\section*{Question: at which oxygen pressure do cation interstitials overtake oxygen vacancies in a reduced rutile oxide?}

I am modelling the reduced layer of a resistive memory cell. The layer is rutile SnO$_2$, and I would like to use the same formulas for TiO$_2$. My defects are doubly charged oxygen vacancies and fourfold charged cation interstitials, and I have one mass-action law for each:
\begin{equation}
K_V=[V]\,n^2p^{1/2},\qquad K_T=[M]\,n^4p .
\end{equation}
Here $[V]$ and $[M]$ are the densities of vacancies and interstitials, $n$ is the electron density and $p$ the oxygen pressure. With vacancies alone I get $n\propto p^{-1/6}$, and with interstitials alone $n\propto p^{-1/5}$. Is the pressure at which these two lines meet also the pressure at which $[V]=[M]$? If not, where are the densities equal, and which defect wins on which side? A worked number for SnO$_2$ with Sn$^{4+}$ interstitials would help.

\section*{Answer}

No, the two pressures differ. The densities are equal at
\begin{equation}
p_*=\frac{K_T^6}{6^4K_V^{10}},\qquad n_*=\frac{6K_V^2}{K_T},
\end{equation}
with $6^4$ = 1296. Interstitials outnumber vacancies below $p_*$, and vacancies outnumber interstitials above it. The two lines meet at $72^2p_*$, where vacancies are still the more numerous defect. The derivation follows, starting with the mass-action laws themselves.

\subsection*{Premises and conventions}

The crystal is MO$_2$ with M = Ti or Sn, and $N$ is its number of formula units per volume. Defect charges are counted relative to the perfect lattice, in units of the elementary charge. All densities are numbers per volume. The premises are these.

\begin{enumerate}
\item The oxide is a single phase at temperature $T$, in equilibrium with O$_2$ as an ideal gas at pressure $p$. If the layer exchanges oxygen with an electrode instead, $p$ is defined by the oxygen chemical potential, $\mu_{\mathrm{O_2}}=\mu^\circ+k_BT\ln(p/p_0)$, with $p_0$ the standard pressure.
\item The defects are V$_{\mathrm O}^{2+}$ and M$_{\mathrm i}^{4+}$. They are dilute and do not interact.
\item The electrons they release are in the conduction band and are nondegenerate.
\item The region considered is neutral, and holes, dopants and other defects are left out of its charge balance.
\end{enumerate}

\subsection*{Step 1: the mass-action laws}

Let $c$ defects per volume be distributed at random over $s$ equivalent sites per volume. Stirling's formula gives the configurational part of the free energy per volume,
\begin{equation}
f=k_BT\left[c\ln\frac cs+(s-c)\ln\left(1-\frac cs\right)\right].
\end{equation}
Its derivative is the configurational cost of one more defect:
\begin{equation}
\frac{\partial f}{\partial c}=k_BT\ln\frac{c}{s-c}\;\to\;k_BT\ln\frac cs\qquad(c\ll s).
\end{equation}
The site density $s$ is a fixed multiple of $N$, so this equals $k_BT\ln(c/N)$ plus a term independent of $c$. For nondegenerate electrons, $n=N_c\exp[(\mu_e-E_c)/k_BT]$, where $E_c$ is the band edge and $N_c$ the effective density of states. Hence $\mu_e$ equals $k_BT\ln(n/N)$ plus a term independent of $n$.

The two formation reactions are
\begin{equation}
\mathrm{O_O}\rightleftharpoons \mathrm{V_O^{2+}}+2e^-+\tfrac12\mathrm{O_2},
\end{equation}
\begin{equation}
\mathrm{M_M}+2\,\mathrm{O_O}\rightleftharpoons \mathrm{M_i^{4+}}+4e^-+\mathrm{O_2}.
\end{equation}
In the second reaction one formula unit leaves regular lattice sites at the surface. Its cation enters an interstice and its two oxygen atoms form a molecule. The regular cation and oxygen sites therefore disappear in the ratio 1:2, as the structure requires. Each reaction has zero total charge on both sides, so a local electrostatic potential cancels from its free energy.

At equilibrium the free-energy change of each reaction vanishes. Collect all terms that do not depend on $[V]$, $[M]$, $n$ or $p$ into $g_V$ and $g_T$. These include the site multiplicities, the band edge and $N_c$. In the dilute limit they also include the free energy of a regular formula unit. Then
\begin{equation}
g_V+k_BT\ln\left[\frac{[V]}{N}\left(\frac nN\right)^2\left(\frac p{p_0}\right)^{1/2}\right]=0,
\end{equation}
\begin{equation}
g_T+k_BT\ln\left[\frac{[M]}{N}\left(\frac nN\right)^4\frac p{p_0}\right]=0.
\end{equation}
Exponentiation gives your two laws, with
\begin{equation}
K_V=N^3p_0^{1/2}e^{-g_V/k_BT},\qquad K_T=N^5p_0\,e^{-g_T/k_BT}.
\end{equation}
The values of $g_V$ and $g_T$ thus refer to the density $N$ and the pressure $p_0$.

\subsection*{Step 2: solve everything in terms of the density ratio}

Three equations fix the three densities at a given pressure: the two laws above and neutrality,
\begin{equation}
n=2[V]+4[M].
\end{equation}
Eliminating the defect densities would leave a fifth-degree equation for $n$. It can be avoided by using the ratio
\begin{equation}
r=\frac{[M]}{[V]}
\end{equation}
as the parameter. Dividing the second law by the first gives
\begin{equation}
\frac{K_T}{K_V}=r\,n^2p^{1/2}.
\end{equation}
The first law says $n^2p^{1/2}=K_V/[V]$. Substituting this on the right yields $K_T/K_V=rK_V/[V]$, so that
\begin{equation}
[V]=r\,\frac{K_V^2}{K_T},\qquad [M]=r^2\,\frac{K_V^2}{K_T}.
\end{equation}
Neutrality then gives the electron density,
\begin{equation}
n=2r(1+2r)\frac{K_V^2}{K_T}.
\end{equation}
Now solve the divided law for the pressure and insert this $n$:
\begin{equation}
p^{1/2}=\frac{K_T}{K_V\,r\,n^2}=\frac{K_T^3}{4K_V^5\,r^3(1+2r)^2}.
\end{equation}
Squaring gives
\begin{equation}
p=\frac{K_T^6}{16\,K_V^{10}\,r^6(1+2r)^4}.
\end{equation}

Each positive $r$ therefore belongs to one pressure. The converse follows from the logarithmic derivative,
\begin{equation}
\frac{d\ln p}{d\ln r}=-\left(6+\frac{8r}{1+2r}\right)<0 .
\end{equation}
As $r$ runs from zero to infinity, $p$ falls continuously from infinity to zero. Every pressure thus has one and one only value of $r$, and hence one set of densities.

\subsection*{Step 3: the crossover}

Equal densities mean $r=1$. Then $1+2r=3$, and the factor in the denominator of $p$ is $16\cdot3^4=6^4$. The result is
\begin{equation}
\boxed{\;p_*=\frac{K_T^6}{6^4K_V^{10}},\qquad n_*=\frac{6K_V^2}{K_T},\qquad [V]_*=[M]_*=\frac{K_V^2}{K_T}\;}
\end{equation}
The factor 6 in $n_*$ is the sum of the two charges, because each pair of one vacancy and one interstitial releases $2+4$ electrons.

The dimensions agree. $K_V^{10}$ has the dimension of density$^{30}$ times pressure$^5$, and $K_T^6$ that of density$^{30}$ times pressure$^6$. Their quotient is a pressure.

Since $p$ decreases as $r$ increases, $p<p_*$ implies $r>1$. Interstitials are the majority at low oxygen pressure, and vacancies at high oxygen pressure. Measured from the crossover, the solution takes the form
\begin{equation}
\frac p{p_*}=\frac{3^4}{r^6(1+2r)^4},\qquad \frac n{n_*}=\frac{r(1+2r)}3,
\end{equation}
which contains neither of the equilibrium constants.

\subsection*{Step 4: why the meeting point of the two lines is a different pressure}

There are three pressures to keep apart.

\textbf{Equal densities.} This is $p_*$, with $r=1$. Here the interstitials supply two thirds of the electrons, because each of them releases twice as many as a vacancy.

\textbf{Equal electron supply.} The condition is $2[V]=4[M]$, so $r=1/2$. The scaled form gives
\begin{equation}
p=\frac{3^4}{(1/2)^6\,2^4}\,p_*=18^2\,p_* .
\end{equation}

\textbf{Meeting point of the lines.} Keeping one defect at a time in the neutrality condition gives
\begin{equation}
n_V=(2K_V)^{1/3}p^{-1/6},\qquad n_T=(4K_T)^{1/5}p^{-1/5}.
\end{equation}
Set $n_V^{15}=n_T^{15}$, that is, $(2K_V)^5p^{-5/2}=(4K_T)^3p^{-3}$. Hence
\begin{equation}
p_\times^{1/2}=\frac{(4K_T)^3}{(2K_V)^5}=\frac{2K_T^3}{K_V^5},\qquad p_\times=\frac{4K_T^6}{K_V^{10}}=72^2\,p_* .
\end{equation}
At this pressure the scaled form requires $r^3(1+2r)^2=1/8$, whose positive root is $r$ = 0.351. Vacancies still outnumber interstitials there. Each line has the value $K_V^2/K_T$ at $p_\times$, whereas the full solution has $n=2r(1+2r)K_V^2/K_T$, which is larger by a factor of 1.19.

The slope of the full curve shows how the two lines are joined. From the expression for $n$,
\begin{equation}
\frac{d\ln n}{d\ln r}=1+\frac{2r}{1+2r}=\frac{1+4r}{1+2r}.
\end{equation}
Division by $d\ln p/d\ln r=-(6+20r)/(1+2r)$ gives
\begin{equation}
\frac{d\ln n}{d\ln p}=-\frac{1+4r}{6+20r}.
\end{equation}
This tends to $-1/6$ for $r\to0$ and to $-1/5$ for $r\to\infty$, which are your two exponents. At the density crossover it is $-5/26$.

The density ratio itself changes slowly with pressure. At $r=1$,
\begin{equation}
\frac{d\ln r}{d\ln p}=-\frac{3}{26}.
\end{equation}
To move from $r=1/2$ to $r=2$, the pressure must fall by a factor of 1.60 × 10⁵.

The amount of oxygen lost does not identify the defect. A vacancy accounts for one released oxygen atom and two electrons, and an interstitial for two released oxygen atoms and four electrons. Starting from the defect-free crystal, the density of released oxygen atoms is therefore
\begin{equation}
[V]+2[M]=\frac n2
\end{equation}
for every value of $r$.

\subsection*{Step 5: numbers for a model of rutile SnO$_2$ with Sn$^{4+}$ interstitials}

The rutile cell contains two formula units, so $N=2/(a^2c)$. The compiled room-temperature lattice constants $a$ = 4.73735 \AA{} and $c$ = 3.1864 \AA{} (Zenji Hiroi 2015) give $N$ = 2.80 × 10²² cm$^{-3}$. The model keeps this density at the working temperature $T$ = 1200 K.

The reaction free energies at this temperature are assumed to be $g_V$ = 4.4 eV and $g_T$ = 7.6 eV, with $p_0$ = 100000 Pa. The pressures and defect densities below are therefore results of the model and not measured properties of SnO$_2$.

Inserting the expressions for $K_V$ and $K_T$ into the boxed result, the powers of $N$ cancel in the pressure:
\begin{equation}
p_*=\frac{p_0}{6^4}\exp\left(\frac{10g_V-6g_T}{k_BT}\right),\qquad
n_*=6N\exp\left(\frac{g_T-2g_V}{k_BT}\right).
\end{equation}
With $k_BT$ = 0.1034 eV, the crossover lies at

\begin{itemize}
\item $p_*$ = 1.47 × 10⁻⁵ Pa,
\item $n_*$ = 1.53 × 10¹⁸ cm$^{-3}$,
\item $[V]_*=[M]_*$ = 2.55 × 10¹⁷ cm$^{-3}$.
\end{itemize}

The lines meet at $p_\times$ = 0.0763 Pa. Taking that point for the density crossover would overstate the pressure by the factor $72^2$.

The vacancy density $[V]$ is compared with the interstitial density $[M]$ in the figure, as functions of the oxygen pressure at $T$ = 1200 K, with $g_V$ = 4.4 eV and $g_T$ = 7.6 eV. The two curves cross at $p_*$, with interstitials in the majority to the left and vacancies to the right. At $p_\times$ vacancies are still more numerous, by a factor of 2.85.

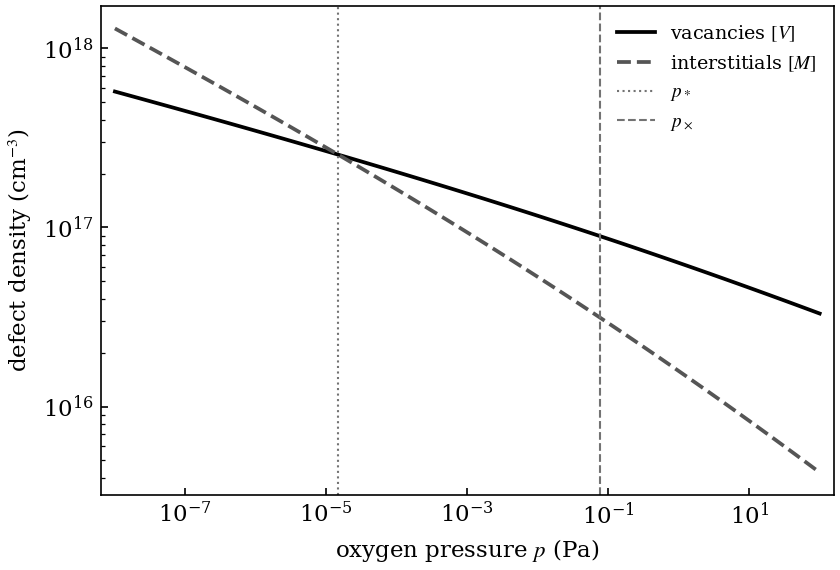

The parametric solution also supplies the neighbourhood of the crossover. For each chosen $r$, the densities are $[V]=r[V]_*$ and $[M]=r^2[V]_*$, while $p$ and $n$ follow from the scaled form in Step 3.

\begin{center}
\begin{tabular}{ccccc}
\hline
$r$ & $p$ (Pa) & $[V]$ (cm$^{-3}$) & $[M]$ (cm$^{-3}$) & $n$ (cm$^{-3}$)\\
\hline
1/4 & 0.964 & 6.38 × 10¹⁶ & 1.59 × 10¹⁶ & 1.91 × 10¹⁷\\
1/2 & 0.00477 & 1.28 × 10¹⁷ & 6.38 × 10¹⁶ & 5.10 × 10¹⁷\\
1 & 1.47 × 10⁻⁵ & 2.55 × 10¹⁷ & 2.55 × 10¹⁷ & 1.53 × 10¹⁸\\
2 & 2.98 × 10⁻⁸ & 5.10 × 10¹⁷ & 1.02 × 10¹⁸ & 5.10 × 10¹⁸\\
\hline
\end{tabular}
\end{center}

Two premises can be checked against these densities. The largest defect density in the table is a fraction 3.6 × 10⁻⁵ of $N$, which is consistent with the dilute limit. For the electrons, assume a density-of-states mass of 0.3 electron masses. Then
\begin{equation}
N_c=2\left(\frac{2\pi m^*k_BT}{h^2}\right)^{3/2}
\end{equation}
equals 3.30 × 10¹⁹ cm$^{-3}$. Every electron density in the table is below one fifth of this value, in line with the nondegenerate premise.

The high powers in $p_*$ make the crossover pressure sensitive to the reaction free energies. At fixed $g_T$, raising $g_V$ by 0.1 eV multiplies $p_*$ by 1.58 × 10⁴, because vacancies become harder to form and interstitials take over at a higher pressure. At fixed $g_V$, raising $g_T$ by the same amount multiplies $p_*$ by 0.00302.

For TiO$_2$ with Ti$^{4+}$ interstitials, the formulas of Steps 1 to 4 hold unchanged under the same premises, with $N$, $g_V$ and $g_T$ replaced by the values for that oxide.